# Moving the zero of energy in ZORA

**Conventions.** Atomic units are used, so $c=1/\alpha$. Energies exclude the rest energy $c^2$ of the electron. $V$ is the potential energy of one electron in a given static potential, without self-consistency, and $V<2c^2$ everywhere. Brackets $\langle\dots\rangle$ are taken in a normalised bound two-component eigenstate $\varphi$.

## Problem 1: What does a constant do?

**Lecturer:** Derive the zeroth-order regular approximation, ZORA, from the Dirac equation. Then add a constant $D$ to $V$ and find $dE/dD$ in both theories.

**Student:** Surely the answer is 1 in both. A constant moves every level by itself.

### Solution 1

**Lecturer:** Let us see where the constant goes. The Dirac equation for the upper and lower components is

$$V\varphi+c\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\chi=E\varphi,\qquad c\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\varphi+(V-2c^2)\chi=E\chi .$$

The second equation gives $\chi=c\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\varphi/(2c^2+E-V)$. Inserting it in the first yields

$$\Big[V+\boldsymbol\sigma\!\cdot\!\mathbf p\,\frac{c^2}{2c^2+E-V}\,\boldsymbol\sigma\!\cdot\!\mathbf p\Big]\varphi=E\varphi .$$

**Student:** If I replace $V$ by $V+D$ and $E$ by $E+D$, the denominator stays the same. So the Dirac slope is 1.

**Lecturer:** Yes. Now expand the kernel in $E/(2c^2-V)$:

$$\frac{c^2}{2c^2+E-V}=\frac{c^2}{2c^2-V}-\frac{E\,c^2}{(2c^2-V)^2}+\dots$$

ZORA keeps the first term:

$$H_Z=V+\boldsymbol\sigma\!\cdot\!\mathbf p\,\frac{c^2}{2c^2-V}\,\boldsymbol\sigma\!\cdot\!\mathbf p .$$

The $E$ that balanced $V$ in the denominator has gone. With the shift, the kernel is $c^2/(2c^2-V-D)$, and its derivative with respect to $D$ at $D=0$ is $c^2/(2c^2-V)^2$.

**Student:** But the eigenfunction also changes with $D$. Where is its derivative?

**Lecturer:** $H_Z$ is Hermitian and $\varphi$ is normalised, so the Hellmann–Feynman theorem removes that contribution from the first derivative. What remains is

$$\boxed{\frac{dE_Z}{dD}=1+N,\qquad N=\Big\langle\boldsymbol\sigma\!\cdot\!\mathbf p\,\frac{c^2}{(2c^2-V)^2}\,\boldsymbol\sigma\!\cdot\!\mathbf p\Big\rangle}$$

Here $N$ is the squared norm of $c\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\varphi/(2c^2-V)$. It is positive for a bound state, so the ZORA level moves by more than the constant.

## Problem 2: From a constant to a force

**Student:** Then I fix the zero of energy by letting $V$ vanish at infinity. No freedom is left, and the trouble is gone.

**Lecturer:** Test that claim. Let a neighbouring atom at distance $R$ add a potential that equals $D(R)$ throughout the region of a core state. Find the force error on this level, and find what happens if the kernel contains a fixed model potential $V_M$.

### Solution 2

**Lecturer:** Your convention holds at infinity, but the neighbour still changes the potential at the core. The chain rule gives

$$\frac{dE_Z}{dR}=(1+N)\frac{dD}{dR}.$$

The Dirac level has slope $dD/dR$. The force along increasing $R$ is minus the energy derivative, so ZORA adds the spurious force

$$F_{\rm sp}=-N\,\frac{dD}{dR}.$$

**Student:** And with the model potential?

**Lecturer:** The Hamiltonian is then

$$H_M=V+\boldsymbol\sigma\!\cdot\!\mathbf p\,\frac{c^2}{2c^2-V_M}\,\boldsymbol\sigma\!\cdot\!\mathbf p ,\qquad V_M<2c^2 .$$

If $V_M$ does not depend on $D$, adding $D$ to $V$ adds $D$ times the unit operator to $H_M$. The eigenfunctions stay the same, each level moves by $D$, and the spurious force vanishes.

**Student:** So any $V_M$ will do, even one built from the atoms wherever they sit?

**Lecturer:** Not for this argument. If $V_M$ changes with $R$, the derivative contains

$$\Big\langle\boldsymbol\sigma\!\cdot\!\mathbf p\,\frac{c^2\,\partial V_M/\partial R}{(2c^2-V_M)^2}\,\boldsymbol\sigma\!\cdot\!\mathbf p\Big\rangle .$$

The premise is that $V_M$ in the core region stays fixed while the neighbour moves.

## Problem 3: Hydrogen-like ions, all bound states

**Lecturer:** Take $V=-Z/r$ with $Z<c$, and let $E_D$ be a bound Dirac level. Find the ZORA level $E_Z(D)$ when $V+D$ stands in both places of $H_Z$, for $D<2c^2$.

**Student:** Do I have to solve the radial equation for every state?

### Solution 3

**Lecturer:** No. A change of length scale turns one equation into the other. The Dirac equation of Problem 1 reads

$$\boldsymbol\sigma\!\cdot\!\mathbf p\,\frac{c^2}{2c^2+E_D+Z/r}\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\varphi=\Big(E_D+\frac Zr\Big)\varphi .$$

Set

$$k=\frac{2c^2+E_D}{2c^2-D}>0,\qquad \mathbf r'=k\,\mathbf r,\qquad \mathbf p=k\,\mathbf p' .$$

The denominator becomes $k\,(2c^2-D+Z/r')$. The two momenta supply $k^2$, so one factor $k$ is left in front. Dividing the equation by $k$ gives

$$\boldsymbol\sigma\!\cdot\!\mathbf p'\,\frac{c^2}{2c^2-D+Z/r'}\,\boldsymbol\sigma\!\cdot\!\mathbf p'\,\varphi=\Big(\frac{E_D}{k}+\frac Z{r'}\Big)\varphi .$$

**Student:** That is the ZORA equation with shifted kernel. The eigenvalue is $E_D/k$, and I still have to add the $D$ that stands outside the kernel.

**Lecturer:** Right:

$$E_Z(D)=D+\frac{E_D\,(2c^2-D)}{2c^2+E_D}=\frac{2c^2}{2c^2+E_D}\,(E_D+D).$$

At $D=0$ this is

$$\boxed{E_Z=\frac{2c^2E_D}{2c^2+E_D}}$$

**Student:** The denominator is smaller than $2c^2$, because $E_D$ is negative. So ZORA puts the level too low?

**Lecturer:** It does, for each bound state of this potential. The slope follows from the same line:

$$1+N=\frac{dE_Z}{dD}=\frac{2c^2}{2c^2+E_D}.$$

The energy and the response to a constant are wrong by the same factor.

## Problem 4: Dividing the factor out

**Lecturer:** Use the next term of the kernel expansion to construct a scaled energy. Then show what it gives for the hydrogen-like ion with and without $D$.

**Student:** I could divide by $2c^2/(2c^2+E_D)$, but that needs the Dirac energy I am looking for. It sounds circular.

### Solution 4

**Lecturer:** The factor is also an expectation value of the ZORA state, so no Dirac energy is needed. Take the first two terms of the kernel expansion and form the expectation value with the ZORA function:

$$E=E_Z-E\,N\quad\Longrightarrow\quad \boxed{E_{\rm s}=\frac{E_Z}{1+N}}$$

For $V=-Z/r$, Problem 3 supplies numerator and denominator:

$$E_{\rm s}(D)=\frac{2c^2(E_D+D)/(2c^2+E_D)}{2c^2/(2c^2+E_D)}=E_D+D .$$

**Student:** You truncated a series and still got the Dirac energy back?

**Lecturer:** For this potential, yes. The truncation suggested the formula, and the length scaling of Problem 3 proves the result.

**Student:** Then scaling cures the gauge dependence of every potential.

**Lecturer:** That does not follow. For general $V$, let $N(D)$ be the value of $N$ with $V+D$ in place of $V$. Since $dE_Z/dD=1+N$, differentiating the quotient gives

$$\frac{dE_{\rm s}}{dD}=1-\frac{E_Z}{(1+N)^2}\,\frac{dN}{dD}.$$

For the Coulomb potential $E_Z(D)$ is linear in $D$, so $dN/dD=0$ and the slope is 1. For another potential you would have to examine $dN/dD$.

## Problem 5: The 1s state by hand

**Student:** The scaling argument is quick. I would trust it more if I saw one wavefunction.

**Lecturer:** Then verify that

$$\varphi=f(r)\,\eta,\qquad f=r^{\gamma-1}e^{-\lambda r},\qquad \gamma=\sqrt{1-Z^2/c^2},\qquad \lambda=\frac{2Z}{1+\gamma},$$

with a constant spinor $\eta$, solves the ZORA equation at $D=0$. Find $E_Z$ and $N$.

### Solution 5

**Lecturer:** For such a function, $\boldsymbol\sigma\!\cdot\!\mathbf p\,f\eta=-i\,(\boldsymbol\sigma\!\cdot\!\hat{\mathbf r})f'\eta$. Write $K=c^2/(2c^2+Z/r)$. The kinetic term is then

$$\boldsymbol\sigma\!\cdot\!\mathbf p\,K\,\boldsymbol\sigma\!\cdot\!\mathbf p\,f\eta=-\Big(\frac{d}{dr}+\frac2r\Big)(Kf')\,\eta .$$

From $1-\gamma=Z^2/[c^2(1+\gamma)]=Z\lambda/(2c^2)$ we get

$$f'=-\frac{(1-\gamma)+\lambda r}{r}f=-\frac{\lambda}{2c^2}\,\frac{Z+2c^2r}{r}\,f ,$$

and therefore $Kf'=-\tfrac{\lambda}{2}f$.

**Student:** The kernel cancels completely. Then the kinetic term is

$$\frac\lambda2\Big(f'+\frac{2f}{r}\Big)=\frac\lambda2\Big(\frac{1+\gamma}{r}-\lambda\Big)f=\frac Zr f-\frac{\lambda^2}{2}f ,$$

and the potential removes $Zf/r$.

**Lecturer:** So $E_Z=-\lambda^2/2=-2Z^2/(1+\gamma)^2$. With the Dirac energy $E_D=c^2(\gamma-1)$, this agrees with Problem 3. For $N$, use $(\boldsymbol\sigma\!\cdot\!\hat{\mathbf r})^2=1$ and $cf'/(2c^2-V)=Kf'/c$:

$$\frac{c^2f'^2}{(2c^2-V)^2}=\frac{\lambda^2}{4c^2}\,f^2\quad\Longrightarrow\quad N=\frac{\lambda^2}{4c^2}=-\frac{E_Z}{2c^2}.$$

The density behind $N$ has the same shape as the 1s density. Hence a small perturbation $\delta V(\mathbf r)$, constant or not, shifts the 1s level in first order by

$$\delta E_Z=(1+N)\,\langle\delta V\rangle .$$

## Problem 6: A hafnium core beside an oxide ion

**Lecturer:** Now consider a hafnium site in a hafnium oxide gate dielectric, reduced to a model. The core is a one-electron ion with $Z=$ 72. One oxygen neighbour is a point charge $-qe$ with assumed $q=$ 2, at an assumed distance $R=$ 0.2 nm. Find the 1s shift in Dirac theory, ZORA and scaled ZORA, and the spurious force on the neighbour.

**Student:** A point charge does not produce a constant potential. May I use $D$ at all?

### Solution 6

**Lecturer:** Use Problem 5. The 1s density is spherical, and the spherical average of the neighbour's potential energy is

$$D=\frac{q}{R}\quad\text{for } r<R,\qquad \frac{q}{r}\quad\text{for } r>R .$$

Less than a millionth of the 1s density lies beyond $R$. We therefore let the constant $D$ stand for the neighbour everywhere, which is the premise of the numbers below. It gives $D=$ 14.4 eV, positive because the negative ion repels the electron.

The 1s factor is $1+N=$ 1.0806. For the fixed model potential we take the bare core, $V_M=-Z/r$.

| Theory | 1s level without neighbour ($E_h$) | Shift by neighbour (eV) |
|---|---|---|
| Dirac | −2800.9 | 14.40 |
| ZORA, full $V$ in kernel | −3026.6 | 15.56 |
| ZORA, fixed $V_M$ | −3026.6 | 14.40 |
| Scaled ZORA | −2800.9 | 14.40 |

**Student:** The fixed model potential gives the right shift, but its level is still the ZORA level.

**Lecturer:** Yes. It repairs the response to the neighbour and leaves the isolated level where it was. Scaling repairs both in this model. With the full $V$ in the kernel, the excess shift is $ND=$ 1.16 eV.

**Student:** I care about differences between core levels. The excess should cancel there.

**Lecturer:** It would if $N$ were the same for both levels. Problem 3 gives $N=-E_D/(2c^2+E_D)$, which depends on the level. For $2p_{3/2}$, with $E_D=c^2\big(\sqrt{1-Z^2/(4c^2)}-1\big)$, it is 0.0179, against 0.0806 for 1s. The constant $D$ thus changes the ZORA spacing of the two levels by 0.903 eV in magnitude, while the Dirac spacing stays fixed.

How does the part of the excess that fails to cancel between the two levels depend on the nuclear charge? The plot shows $N$, the excess shift as a fraction of $D$, for the 1s and $2p_{3/2}$ levels of one-electron ions with $V=-Z/r$; the vertical line marks hafnium, $Z=$ 72. Both curves rise with $Z$, but the 1s curve rises faster, so the gap between them widens towards heavy nuclei.

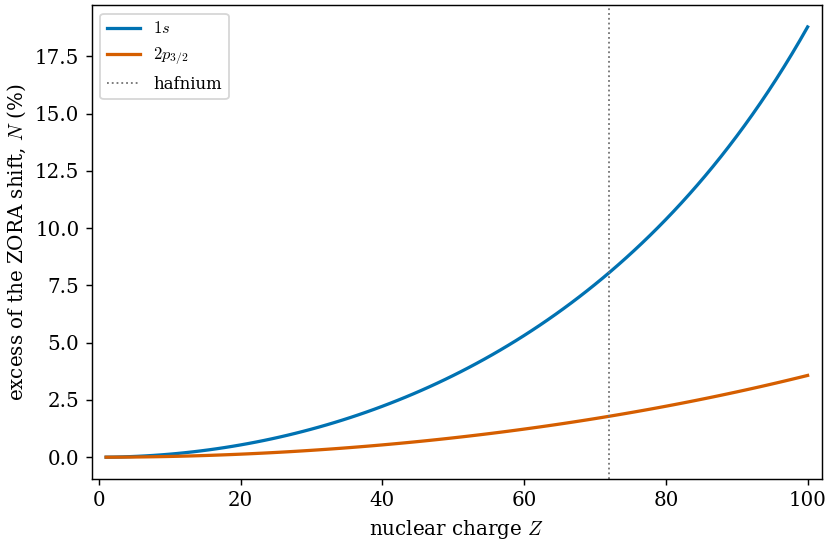

**Student:** And the force? The nucleus attracts the oxide ion, so perhaps it compensates the error.

**Lecturer:** The nucleus–ion energy $-Zq/R$ contains no ZORA kernel, so it has no term to cancel $ND$. Since $dD/dR=-q/R^2$, Problem 2 gives

$$F_{\rm sp}=-N\frac{dD}{dR}=\frac{Nq}{R^2}>0 .$$

For one 1s electron this is 0.580 eV/Å, directed away from the hafnium nucleus. With $V_M=-Z/r$ held fixed in the kernel it is zero. With the scaled energy it is also zero, because $E_{\rm s}=E_D+D(R)$ has the Dirac slope.